Dear colleague,

A planar front that advances into a dilute melt and rejects solute is stable against ripples of every wavelength once its speed V reaches

Vₐ = |m| C₀ (1 − k) D / (k² Γ), with Γ = γ Tₘ / L.   (1)

This is the absolute stability velocity. I derive it for you below for an interface in local equilibrium and a vanishing thermal gradient. I keep the time dependence of the diffusion field, so that the proof covers oscillating ripples as well as steadily growing ones. The same calculation gives the unstable wavelengths below Vₐ and the shift of the threshold in a small gradient, and I end with numbers for a model of laser-melted silicon containing iron.

1. Premises and symbols

The melt is a dilute binary solution. Its solute concentration C is an atomic fraction and tends to C₀ far ahead of the front. Solid and melt have the same number of atoms per volume, the melt is at rest relative to the solid, and both extend without limit. The solute diffuses in the melt with a constant coefficient D and does not diffuse in the solid.

The interface is in local equilibrium at every speed considered. If Cᵢ is the concentration on its liquid side, the solid forms with the concentration kCᵢ. The segregation coefficient k is a constant, independent of speed and curvature, with 0 < k < 1. The liquidus is a straight line of slope m, which I take negative, as befits a rejected solute, so that m = −|m|. The interface temperature Tᵢ obeys the Gibbs–Thomson relation for an isotropic interface, with no kinetic undercooling:

Tᵢ = Tₘ − |m| Cᵢ − Γ κ.   (2)

Here Tₘ is the melting temperature of the pure solvent, and κ is the sum of the principal curvatures, counted positive where the solid bulges into the melt. In the capillary constant Γ = γTₘ/L, γ is the interface energy per area and L the latent heat per volume, so Γ is a temperature times a length.

The temperature field is imposed: neither the shape of the front nor the release of latent heat alters it. Let Z be the distance into the melt, measured from the undisturbed front in a frame that moves with it at the constant speed V > 0. Then

T = T₀ + G Z,   (3)

with a constant gradient G ≥ 0. Equation (1) belongs to the limit G → 0 at fixed V. I carry G through the algebra so that you can see how small it has to be.

Stability means linear stability against normal modes. A mode is a sinusoidal ripple of infinitesimal amplitude and finite wavelength, with an exponential time dependence whose rate may be complex, together with a concentration disturbance that vanishes far into the melt. I call the front stable if no mode has a rate with a positive or zero real part. A uniform displacement of the whole front is not counted as a ripple.

2. The equations in the moving frame

The premises single out no direction in the plane of the front, and in a linear problem the Fourier components evolve independently. It is therefore enough to treat a ripple that varies along one transverse coordinate X. Let the front lie at Z = H(X, t), with the melt at Z > H.

In the moving frame the melt streams toward the front with velocity −V, so the diffusion equation reads

∂C/∂t = D (∂²C/∂X² + ∂²C/∂Z²) + V ∂C/∂Z.   (4)

With primes on H for derivatives along X, and N = √(1 + H′²), the unit normal into the melt, the normal speed of the front relative to the material, and the curvature are

n = (−H′, 1)/N,   vₙ = (V + ∂H/∂t)/N,   κ = −H″/N³.   (5)

At a crest H″ is negative and κ is positive, in agreement with the convention in (2).

Per unit area and time, the front converts a volume vₙ of melt of concentration Cᵢ into solid of concentration kCᵢ. The surplus (1 − k)Cᵢvₙ cannot diffuse into the solid and must be carried off by the diffusive flux −D n·∇C in the melt. When we equate the two, the factor 1/N cancels:

(1 − k) C (V + ∂H/∂t) = −D (∂C/∂Z − H′ ∂C/∂X) at Z = H.   (6)

The second condition at the front is that the imposed temperature (3) equals the equilibrium temperature (2):

T₀ + G H = Tₘ − |m| C + Γ H″/N³ at Z = H.   (7)

Equations (4), (6) and (7), with C → C₀ far ahead, determine the problem.

3. The steady planar front

For H = 0 and a profile that depends on Z alone, (4) becomes D d²C/dZ² + V dC/dZ = 0. The solution that tends to C₀ is a constant plus a decaying exponential,

C = C₀ + ΔC exp(−Z/ℓ),   ℓ = D/V.   (8)

The diffusion length ℓ is the thickness of the enriched layer. Inserting (8) into (6) gives (1 − k)(C₀ + ΔC)V = VΔC, whence ΔC = C₀(1 − k)/k. The liquid at the front thus holds C₀ + ΔC = C₀/k, and the solid forms with the concentration C₀. The premise of a dilute solution has to hold in this layer too, so it requires C₀/k ≪ 1.

Condition (7) now fixes T₀ = Tₘ − |m|C₀/k. This temperature does not depend on V, so the speed remains a free parameter in the limit G → 0. The liquidus temperature of the distant melt is Tₘ − |m|C₀, and it exceeds T₀ by

ΔT₀ = |m| ΔC = |m| C₀ (1 − k)/k.   (9)

According to (8), the local liquidus temperature Tₘ − |m|C rises into the melt with the initial slope ΔT₀/ℓ.

4. Scaled variables

I measure lengths in units of ℓ and time in units of ℓ/V = D/V², and I scale the excess concentration by ΔC:

x = X/ℓ,   z = Z/ℓ,   η = H/ℓ,   τ = V²t/D,   c = (C − C₀)/ΔC.

Every term of (4) then carries the factor V²ΔC/D, which divides out:

∂c/∂τ = ∂²c/∂x² + ∂²c/∂z² + ∂c/∂z.   (10)

Since (1 − k)C₀ = kΔC, we have (1 − k)C = ΔC [k + (1 − k)c]. Dividing (6) by VΔC, with primes on η for derivatives along x, gives

[k + (1 − k)c] (1 + ∂η/∂τ) = −∂c/∂z + η′ ∂c/∂x at z = η.   (11)

In (7) we use Tₘ − |m|C − T₀ = ΔT₀(1 − c) and divide by ΔT₀:

c = 1 − g η + a η″/(1 + η′²)^(3/2) at z = η.   (12)

The two new pure numbers measure capillarity and the thermal gradient:

a = Γ/(ℓ ΔT₀) = Γ V/(D ΔT₀),   g = G ℓ/ΔT₀.   (13)

The problem now contains three parameters, k, a and g, and its planar solution is η = 0, c = exp(−z).

5. The linearised problem

Give the front a ripple of wavelength λ, with scaled wavenumber q = 2πℓ/λ > 0 and scaled rate σ:

η = ε E,   c = exp(−z) + ε f(z) E,   E = exp(στ + iqx).   (14)

The amplitude ε is infinitesimal, the real parts are the physical fields, and the rate in ordinary units is σV²/D. Equation (10) is linear and gives

d²f/dz² + df/dz − (q² + σ) f = 0.

Its solutions are exponentials exp(−pz) with p² − p = q² + σ, that is,

p = 1/2 ± r,   r = √(1/4 + q² + σ),   (15)

where the square root is chosen with Re r ≥ 0.

To decide stability we have to find out whether a mode with Re σ ≥ 0 exists, so suppose that it does. For any complex number, (Re r)² = Re(r²) + (Im r)². Here this gives (Re r)² ≥ 1/4 + q², and so Re r > 1/2. The lower sign in (15) then has Re p < 0 and describes a disturbance that increases without bound into the melt, which the premises exclude. The upper sign has Re p > 1. Hence f = b exp(−pz) with a single constant b. If we write p = 1 + u, the relation between p and σ becomes

σ = u² + u − q²,   (16)

and every mode that does not decay has Re u > 0.

The conditions (11) and (12) hold on the displaced front, so the planar profile has to be expanded there as well. With exp(−η) = 1 − εE + …, the concentration and its slope at z = η are, to first order in ε,

c = 1 + ε (b − 1) E,

−∂c/∂z = 1 + ε (p b − 1) E.

The product η′ ∂c/∂x and the square η′² are of second order and drop out. Since η″ = −q²η, the first-order part of (12) is b − 1 = −g − aq², or

b = 1 − s,   s = g + a q².   (17)

The abbreviation s combines the gradient and capillarity. It is positive, because a > 0, q > 0 and g ≥ 0.

On the left of (11), the first bracket is 1 + ε(1 − k)(b − 1)E and the second is 1 + εσE. The first-order part of the solute balance is therefore

σ + (1 − k)(b − 1) = p b − 1.

Substituting b = 1 − s and p = 1 + u turns this into σ − (1 − k)s = u − su − s, and so

σ = u − s (u + k).   (18)

Equation (16) comes from diffusion in the melt and (18) from the two conditions at the front. Both must give the same σ. When we equate them, the term u cancels and leaves a quadratic with real coefficients:

P(u) = u² + s u + k s − q² = 0.   (19)

If capillarity and the gradient were both absent, s would vanish, (19) would give u = q, and (18) would give σ = q. Solute diffusion by itself thus amplifies every ripple, and any stability has to come from s.

6. Which ripples grow

The two roots of (19) add up to −s. If they are not real, they are complex conjugates with the common real part −s/2 < 0, and neither satisfies Re u > 0. A mode that does not decay must therefore have a real positive u, and by (16) its rate σ is real. This rules out growing oscillations, and also oscillations of constant amplitude.

To find the sign of this real rate, define the positive number w by

w (w + 1) = q²,   w = √(1/4 + q²) − 1/2.   (20)

It increases steadily from 0 to infinity as q does, so it serves as a label of the wavelength, with small w for long waves. Putting q² = w² + w into (16) and factorising gives

σ = (u − w)(u + w + 1).

For u > 0 the second factor is positive. The ripple grows if u > w and is neutral if u = w.

Because s > 0, the polynomial P(u) increases steadily and without bound for u ≥ 0. It therefore has a root beyond w if and only if P(w) < 0, and it has the root w itself if P(w) = 0. Such a root gives p > 1 and so belongs to an admissible mode. With (20),

P(w) = w² + s w + k s − w² − w = s (w + k) − w.

A growing mode thus exists if and only if s < w/(w + k). Inserting s = g + aw(w + 1), we obtain the criterion

g < F(w),   F(w) = w/(w + k) − a w (w + 1).   (21)

Equality marks a neutral ripple. If g > F(w), no mode of that wavelength has Re σ ≥ 0.

To restore the units, let Q = 2π/λ = q/ℓ. By (13), s = (G + ΓQ²)ℓ/ΔT₀, so the condition for growth is

G + Γ Q² < (ΔT₀/ℓ) w/(w + k).   (22)

On the right stands the slope of the liquidus temperature ahead of the front, multiplied by a factor between 0 and 1 that depends on the wavelength. It has to overcome the thermal gradient and the capillary term on the left. In particular, G ≥ ΔT₀/ℓ is sufficient for stability; this is the condition that the melt ahead of the front is not constitutionally supercooled.

7. The absolute stability velocity

Now let the gradient vanish, g = 0. The sign of F then decides, and we can write

F(w) = [w/(w + k)] [1 − a (w + 1)(w + k)].   (23)

The first bracket is positive. The product (w + 1)(w + k) increases steadily with w, exceeds k for every w > 0, and tends to k as w → 0. There are two cases.

If ak ≥ 1, then a(w + 1)(w + k) > 1 for every w > 0. The function F is negative at all wavelengths, no mode has Re σ ≥ 0, and the front is stable.

If ak < 1, the second bracket of (23) is positive for sufficiently small w. Sufficiently long ripples then grow, and the front is unstable.

The front is therefore stable at all wavelengths if and only if ak ≥ 1. By (13), a is proportional to the speed, so that

a k = V/Vₐ,   Vₐ = D ΔT₀/(k Γ).   (24)

With ΔT₀ from (9), the condition for stability becomes

V ≥ Vₐ = |m| C₀ (1 − k) D/(k² Γ) = |m| C₀ (1 − k) D L/(k² γ Tₘ),

which is (1). It holds for a dilute melt at rest, constant D, k and m, no diffusion in the solid, an isotropic interface in local equilibrium, an imposed temperature field with G → 0, and infinitesimal ripples on a steady front.

You can read from (22) why a high speed stabilises. Since w < q², the factor w/(w + k) is smaller than q²/k, and its ratio to q²/k tends to 1 for long waves. The right side of (22) is thus bounded by ΔT₀DQ²/(kV) and approaches this bound as Q → 0. The bound has the same dependence on Q as the capillary term ΓQ², but it falls as 1/V, whereas the capillary term does not depend on V. The two are equal at Vₐ. The argument also locates the two factors of k in (1): one comes from the enrichment of the liquid at the front, through ΔT₀, and the other from the long-wave form q²/k.

If you fix the speed and vary the doping, the same condition sets a largest concentration for a stable planar front:

C₀ ≤ k² Γ V/[|m| (1 − k) D].   (25)

8. The ripples on either side of the threshold

Keep g = 0 and define δ = 1 − V/Vₐ = 1 − ak, which is positive below the threshold. By (23), the unstable band is 0 < w < w₁, where a(w₁ + 1)(w₁ + k) = 1. The positive root of this quadratic and the corresponding wavelength are

w₁ = [√((1 − k)² + 4/a) − (1 + k)]/2,   λ₁ = 2πℓ/√(w₁(w₁ + 1)).   (26)

Every ripple longer than λ₁ grows. The equation for w₁ can also be written as (1 + w₁)(1 + w₁/k) = 1/(1 − δ). To first order in δ it gives w₁ = kδ/(1 + k), and therefore

λ₁ ≈ 2π (D/Vₐ) √[(1 + k)/(k δ)] as δ → 0.   (27)

As V rises toward Vₐ, the shortest unstable wavelength diverges, so the instability disappears at the long-wave end of the spectrum.

The rate itself follows from (19). For g = 0 we have s = aq² and q² − ks = δq², and the larger root, inserted into (18), gives

u = [√(s² + 4δq²) − s]/2,   σ = (1 − s) u − k s.   (28)

For δ > 0 and q → 0, the quantity s is of order q², so u and σ both approach q√δ. The growth rate of a long ripple thus falls to zero at the threshold as √δ in this leading order.

For δ < 0 and sufficiently small q, the square root in (28) is imaginary. Then Re u = −s/2, and Re p = 1 − s/2 is still positive, so the mode is admissible. Its rate has the real part −s(1 − s)/2 − ks, which approaches −(k + 1/2)aq². Above the threshold these long ripples oscillate and die away.

9. How small the gradient has to be

For V ≥ Vₐ the function F is negative at every wavelength, so (21) cannot be met with any g ≥ 0. The speed Vₐ therefore remains sufficient for stability in a positive gradient.

For V < Vₐ the front is stable if g exceeds the maximum of F. The derivatives of F are

dF/dw = k/(w + k)² − a (2w + 1),

d²F/dw² = −2k/(w + k)³ − 2a.

Thus F starts from zero with the positive slope δ/k, is concave, and becomes negative at large w, so it has a single maximum. From here on let w denote the position of that maximum. Setting dF/dw = 0 gives a = k/[(w + k)²(2w + 1)]. Inserting this into (24) and (21), we find

V/Vₐ = k²/[(w + k)² (2w + 1)],

Fₘₐₓ = w² (2w + 1 + k)/[(w + k)² (2w + 1)].   (29)

The first relation assigns one w to each speed below Vₐ, and w increases as the speed falls.

At fixed G the number g itself depends on the speed. I therefore write g = gₐVₐ/V, where gₐ = GD/(VₐΔT₀) = GkΓ/ΔT₀² is its value at Vₐ. Multiplying the condition g > Fₘₐₓ by V/Vₐ brings it to the form

gₐ > Φ(w),   Φ(w) = k² w² (2w + 1 + k)/[(w + k)⁴ (2w + 1)²].   (30)

The function Φ rises from zero at w = 0. For small gₐ, as you lower the speed from Vₐ, the front stays stable until w reaches the smallest positive root of Φ(w) = gₐ. The first relation of (29) converts that root into the shifted threshold.

To leading order in w, these relations give δ = 2(1 + k)w/k and gₐ = (1 + k)w²/k². Eliminating w, we find that the gradient lowers the threshold by the fraction

δ ≈ 2 √[(1 + k) gₐ] as gₐ → 0.   (31)

The shift goes as the square root of the gradient. Equation (1) gives the threshold to a small relative error when the right side of (31) is much less than 1, which requires G ≪ ΔT₀²/(kΓ).

10. Numbers for a model of laser-melted silicon containing iron

Take a silicon-like melt that resolidifies after a laser pulse, and let its front be steady and obey the premises of section 1. All the material parameters that follow are assumed round values, so the results are those of this model and are not measured properties of iron in silicon.

For the solvent I assume Tₘ = 1700 K, L = 4 × 10⁹ J/m³ and γ = 0.4 J/m². For the solute that stands for iron I assume D = 10⁻⁸ m²/s, a liquidus slope m = −500 K per unit atomic fraction, and k = 0.01, held at this value at every speed. Let the melt contain the atomic fraction C₀ = 2 × 10⁻⁵ of this solute.

The capillary constant is Γ = 1.70 × 10⁻⁷ K m. The liquid at the front holds the atomic fraction C₀/k = 0.00200, which is below one per cent, in keeping with the dilute premise. Equation (9) gives ΔT₀ = 0.990 K, and (1) gives

Vₐ = 5.82 m/s.

At this speed the diffusion length is D/Vₐ = 1.72 nm.

Suppose your front moves at V = 3 m/s. This is below the threshold, with V/Vₐ = 0.515. By (26), all ripples longer than λ₁ = 217 nm grow. Maximising the rate (28) over this band gives a fastest ripple of wavelength 660 nm, whose amplitude increases by a factor e in the time D/(σV²) = 150 ns. To make the front stable at this speed, you would have to lower the solute fraction to 1.03 × 10⁻⁵ or less, according to (25).

The wavelength λ₁, above which ripples grow, is plotted against the speed together with that of the fastest ripple, for the original melt with C₀ = 2 × 10⁻⁵, k = 0.01 and G = 0. Both pass through a minimum and then diverge as V approaches Vₐ = 5.82 m/s at the right edge, so the instability leaves through the long-wave end of the spectrum. The approximation (27) lies below λ₁ and joins it near the threshold.

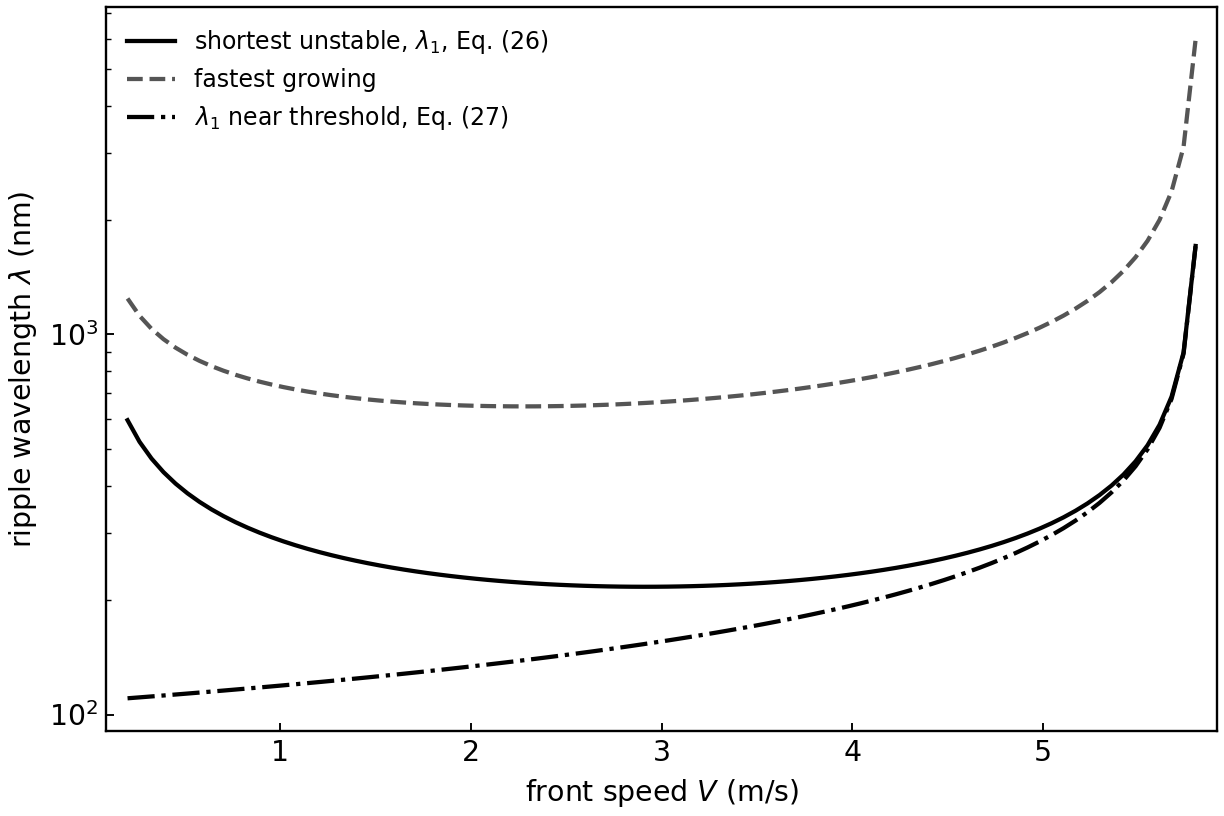

Finally, impose on the original melt an assumed gradient G = 10⁶ K/m, for which gₐ = 0.00173. The leading-order formula (31) predicts that the threshold falls by 8.4 per cent. Solving (30) and using (29) gives a fall of 8.6 per cent, to 5.32 m/s. At speeds of Vₐ = 5.82 m/s and above, the planar front of the model is stable at all wavelengths, with this gradient or without it.